\paragraph{The result and its premises.}
A fluoride residue of exposed area $A$ sits in a chamber. Its vapour is pumped away at the molecular rate $\dot N$, whose maximum is
\begin{equation}
\dot N_{\max}=\frac{p_s/(kT)}{\dfrac{1}{S}+\dfrac{4}{a\bar v A}} .
\label{eq:result}
\end{equation}
Here $p_s$ is the saturation pressure at the temperature $T$, $k$ the Boltzmann constant, $a$ the evaporation coefficient, $\bar v$ the mean molecular speed and $S$ the effective pumping speed. The premises are:
\begin{enumerate}
\item Residue, walls and vapour share the constant temperature $T$.
\item The vapour is ideal and consists of one species of molecular mass $m$. Its number density $n$ is uniform throughout the chamber, and molecules arriving at the residue have the Maxwell distribution belonging to $n$ and $T$.
\item The residue is the sole source of this vapour. The vapour leaves the gas by recondensing on the residue or through the pump, and in no other way.
\item $S$ and $a$ are constants, independent of $n$.
\item At the start $n$ does not exceed the steady density $n_*$ of \eqref{eq:steady}, and the exposed area never exceeds $A$.
\end{enumerate}

\paragraph{On ``effective pumping speed''.}
$S$ is the volume of chamber gas removed per unit time, referred to the density $n$ in the chamber and not to the density at the pump inlet. That volume carries $n$ molecules per unit volume, so
\begin{equation}
\dot N=Sn .
\label{eq:pump}
\end{equation}

\paragraph{On ``molecular speed'', and where the 4 comes from.}
Let $w$ be the velocity component directed toward the surface. Molecules with component $w$ strike unit area at a rate proportional to $w$, and those with $w<0$ do not arrive. The arriving flux is therefore
\begin{equation}
J=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty w\,e^{-mw^2/(2kT)}\,dw
 =n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}
 =n\sqrt{\frac{kT}{2\pi m}} .
\label{eq:flux}
\end{equation}
The mean of the speed $c$ over all directions is
\begin{equation}
\bar v=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}\int_0^\infty c^3e^{-mc^2/(2kT)}\,dc
 =4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}2\left(\frac{kT}{m}\right)^2
 =\sqrt{\frac{8kT}{\pi m}} .
\label{eq:speed}
\end{equation}
Dividing \eqref{eq:flux} by \eqref{eq:speed} gives $J/(n\bar v)=\sqrt{1/16}=1/4$, hence
\begin{equation}
J=\frac{n\bar v}{4} .
\label{eq:quarter}
\end{equation}
The speed in \eqref{eq:result} is thus the mean speed. Putting the root-mean-square speed $\sqrt{3kT/m}$ in its place would break \eqref{eq:quarter}.

\paragraph{On ``evaporation coefficient''.}
Of the molecules that arrive, let the fraction $a$ condense, with $0<a\le1$, while the rest return to the gas. The condensing flux is $a n\bar v/4$. The emitted flux is taken to depend on the state of the condensed surface and on $T$, but not on $n$. It can then be found from one special case. At equilibrium the density is
\begin{equation}
n_s=\frac{p_s}{kT},
\label{eq:ns}
\end{equation}
and emission balances condensation, so the emitted flux equals $a n_s\bar v/4$. By the premise just made, it keeps this value when the pump holds $n$ below $n_s$. The same coefficient $a$ therefore multiplies both fluxes, and the net evaporation rate from the area $A$ is
\begin{equation}
\dot N_{\mathrm{ev}}=G\,(n_s-n),\qquad G=\frac{a\bar vA}{4} .
\label{eq:evap}
\end{equation}
$G$ has the dimension of volume per time, as $S$ has.

\paragraph{On the sum in the denominator.}
In the steady state the vapour content of the chamber is constant, so \eqref{eq:evap} equals \eqref{eq:pump}. Writing $n_*$ for the steady density,
\begin{equation}
G(n_s-n_*)=Sn_*
\quad\Longrightarrow\quad
n_*=\frac{G}{S+G}\,n_s .
\label{eq:steady}
\end{equation}
The pumped rate follows on multiplying by $S$ and then dividing numerator and denominator by $SG$:
\begin{equation}
Sn_*=\frac{SG}{S+G}\,n_s=\frac{n_s}{1/S+1/G} .
\label{eq:series}
\end{equation}
Inserting \eqref{eq:ns} and $1/G=4/(a\bar vA)$ turns this into the right-hand side of \eqref{eq:result}. The density difference $n_s$ drives one molecular current through two resistances in series, $1/G$ at the surface and $1/S$ at the pump.

\paragraph{On ``maximum''.}
A steady state alone does not show that \eqref{eq:series} is an upper bound. Let the exposed area vary in time without exceeding $A$, as when the residue is partly covered or shrinks. Then $G$ is replaced by some $g(t)$ with $0\le g(t)\le G$. For a chamber of volume $V$, conservation of molecules reads
\begin{equation}
V\frac{dn}{dt}=g\,(n_s-n)-Sn .
\label{eq:ode}
\end{equation}
Set $u=n-n_*$. Subtracting $0=G(n_s-n_*)-Sn_*$ from the right-hand side, and using $n_s-n=(n_s-n_*)-u$, gives
\begin{equation}
V\frac{du}{dt}=-(g+S)\,u-(G-g)(n_s-n_*) .
\label{eq:u}
\end{equation}
Multiply by the positive integrating factor
\begin{equation}
E(t)=\exp\!\left[\frac1V\int_0^t\bigl(g(t')+S\bigr)\,dt'\right]
\end{equation}
and collect the terms in $u$:
\begin{equation}
\frac{d(Eu)}{dt}=-\frac{E}{V}\,(G-g)(n_s-n_*)\le0 .
\end{equation}
The sign follows from $g\le G$ and from $n_*<n_s$, which \eqref{eq:steady} shows. Since the chamber starts with $n(0)\le n_*$, we have $u(0)\le0$, so $Eu\le0$ and $n(t)\le n_*$ at all later times. By \eqref{eq:pump},
\begin{equation}
\dot N(t)=Sn(t)\le Sn_*=\dot N_{\max} .
\label{eq:bound}
\end{equation}
The bound is attained for $g=G$ and $n(0)=n_*$, so it is a maximum.

\paragraph{On ``removal''.}
The bound concerns molecules leaving the chamber, not molecules leaving the surface. For an initially vapour-free chamber with constant area $A$, the solution of \eqref{eq:ode} is
\begin{equation}
n(t)=n_*\left(1-e^{-(S+G)t/V}\right).
\label{eq:transient}
\end{equation}
At $t=0$ nothing is pumped, yet the surface loses molecules at the rate
\begin{equation}
Gn_s=\left(1+\frac GS\right)\dot N_{\max},
\label{eq:initial}
\end{equation}
which exceeds $\dot N_{\max}$. By \eqref{eq:ode}, the difference between the surface rate and the pumped rate at each moment fills the chamber with vapour. As $t$ grows, the surface rate falls and the pumped rate rises, both toward $\dot N_{\max}$.

\paragraph{On which resistance to lower.}
Two limits follow from \eqref{eq:series}: $\dot N_{\max}\to Gn_s$ as $S\to\infty$, and $\dot N_{\max}\to Sn_s$ as $G\to\infty$. Between them, logarithmic differentiation at fixed $T$ gives
\begin{equation}
\frac{\partial\ln\dot N_{\max}}{\partial\ln S}=\frac{G}{S+G},\qquad
\frac{\partial\ln\dot N_{\max}}{\partial\ln G}=\frac{S}{S+G} .
\label{eq:sens}
\end{equation}
The two shares add to 1. A small relative change in $S$ has the greater effect when $S<G$.

\paragraph{Illustration: NbF$_5$ residue in a heated ALD chamber.}
Consider a model residue whose vapour consists of NbF$_5$ monomers. With atomic masses of 92.906~amu for Nb and 18.998~amu for F, the molecular mass is $m=$ 187.90~amu. The chamber is held at 320~K, the residue exposes 100~cm$^2$, and the effective pumping speed is 0.02~m$^3$/s. The saturation pressure is an assumed 20~Pa and the evaporation coefficient an assumed 0.1, so the results below are those of the model.

Equation \eqref{eq:speed} gives $\bar v=$ 190~m/s, and \eqref{eq:evap} gives $G=$ 0.0475~m$^3$/s. From \eqref{eq:steady}, the steady partial pressure is
\begin{equation}
p_*=n_*kT=\frac{G}{S+G}\,p_s ,
\end{equation}
which equals 14.1~Pa. Equation \eqref{eq:result} then yields a maximum removal rate of 0.106~mmol/s, or 19.9~mg/s.

Here $S<G$, so the pump is the larger resistance. By \eqref{eq:sens}, its share of the sensitivity is 0.704, against 0.296 for the surface. At the start in a vapour-free chamber, \eqref{eq:initial} makes the surface loss 3.37 times the maximum pumped rate.

The plot below shows $\dot N_{\max}$ against $S$ for the model residue, together with the limits $Sn_s$ and $Gn_s$, at fixed $T=$ 320~K, $A=$ 100~cm$^2$, $p_s=$ 20~Pa and $a=$ 0.1. The rate follows the pump limit at small $S$ and levels off at the surface limit at large $S$. The two limits cross at $S=G=$ 0.0475~m$^3$/s, where $\dot N_{\max}$ is half of either.

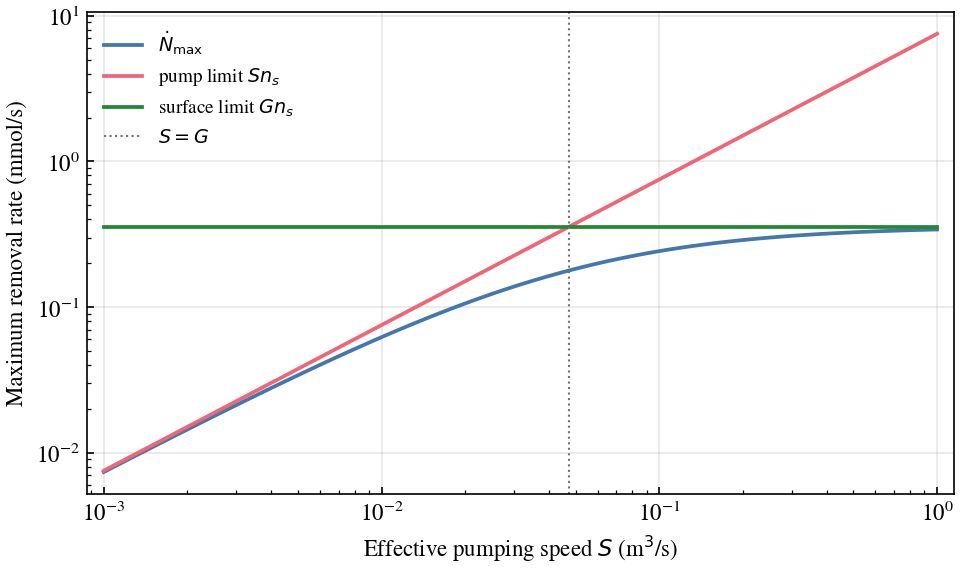

For a residue of initial mass $M_0=$ 0.5~g in a chamber that starts with $n(0)\le n_*$, integrating \eqref{eq:bound} over time shows that the pumped mass after a time $t$ is at most $m\dot N_{\max}t$. Complete removal from the chamber therefore requires
\begin{equation}
t\ge\frac{M_0}{m\dot N_{\max}} ,
\end{equation}
which is 25.2~s for this model. Because \eqref{eq:bound} allows the exposed area to shrink, this lower bound holds until the last of the residue has gone.